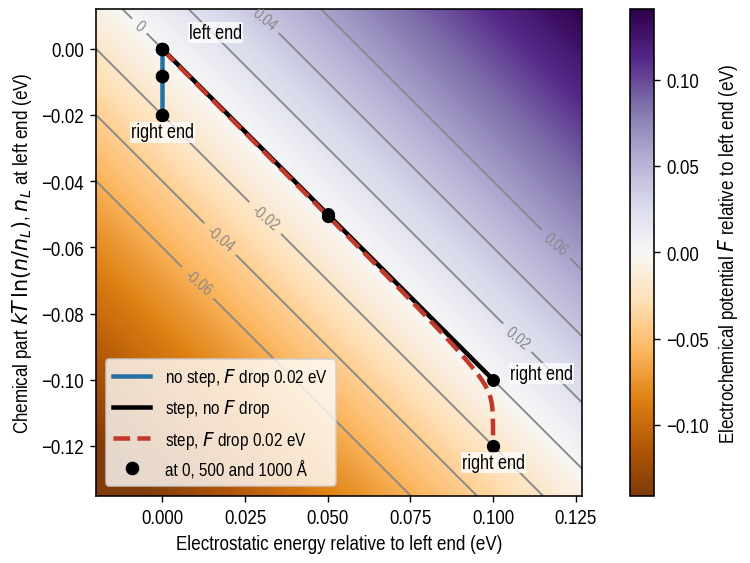

Follow one electron through the wire of the red dashed curve. The wire is a model, 1000 Å long, with dilute electrons at $kT = 0.025$ eV and a smooth energy step of 0.1 eV imposed at its middle. The electron jitters back and forth, but on average electrons move right, because their electrochemical potential $F$ is 0.02 eV lower at that end. Each point of the curve gives the conditions at one place on the way: electrostatic energy across, and the chemical part, which measures how crowded the electrons are, upwards. The grey diagonals join points of equal $F$.

Find the middle dot of the red curve, at 500 Å, and judge how far it lies from the diagonal marked 0. Half the journey is over and half the step is climbed, yet the drop in $F$ has hardly begun. It comes almost entirely in the hook at the lower right.

The reason is the steady flow. The same number of electrons must pass every point per second, and the flux is proportional to the density $n$ times the downward slope of $F$. Where electrons are scarce, $F$ must fall steeply. Beyond the step they are scarce: a chemical part of −0.10 eV means a density $e^{-4}$, or about 1/55, of that at the left end.

**Prediction: turn the step upside down.** Let the electrostatic energy fall by 0.1 eV from left to right, and keep the temperature, the density at the left end and the 0.02 eV drop in $F$.

The blue line stays as it is. The black line leaves the origin the other way, up and to the left along the same zero diagonal, and ends at (−0.10, +0.10). The red curve must end 0.02 eV below that, at (−0.10, +0.08). Its route follows from where electrons are now scarce, which is the left half. The hook should therefore move to the start of the journey.

Our electron now sets out on level ground, with almost no field, and is carried by diffusion towards lower density. The red curve first heads straight down. How far? Measure resistance as the length of a uniform wire, filled to the left-end density, that would resist equally. The drawn step gives 23,310 Å. The inverted wire is its mirror image with every density raised by $e^4$, so it gives

$$23{,}310\ \text{Å} \times e^{-4} \approx 427\ \text{Å}.$$

The first 300 Å are nearly flat and use up about 0.70 of this. Along the wire, $e^{F/kT}$ falls in proportion to the resistance passed, from 1 to $e^{-0.8} = 0.449$ in all. At 300 Å it is therefore about $1 - 0.551 \times 0.70 = 0.61$, which puts $F$ near −0.012 eV. The energy has dropped by only about 0.002 eV there, so the chemical part is near −0.01 eV. That is roughly the lowest point of the curve.

Then the electron reaches the step, and the curve swings up and to the left. The field now drives it forward into an increasingly dense crowd, while diffusion pushes back. By 500 Å nearly the whole drop in $F$ should be spent, with the middle dot close to (−0.05, +0.03). From there the curve runs almost along the −0.02 diagonal to its end, where electrons are $e^{3.2} \approx 25$ times as dense as at the start.

So the new red curve should dip before it rises, whereas the drawn one only descends. The electron would pass through a thinned-out region on its way to the most crowded part of the wire.

The flux should change too. With the same left-end density and the same drop in $F$, it is inversely proportional to the equivalent length. The inverted step should carry about $1000/427 \approx 2.3$ times the flux of the wire without a step, and about 55 times that of the step as drawn.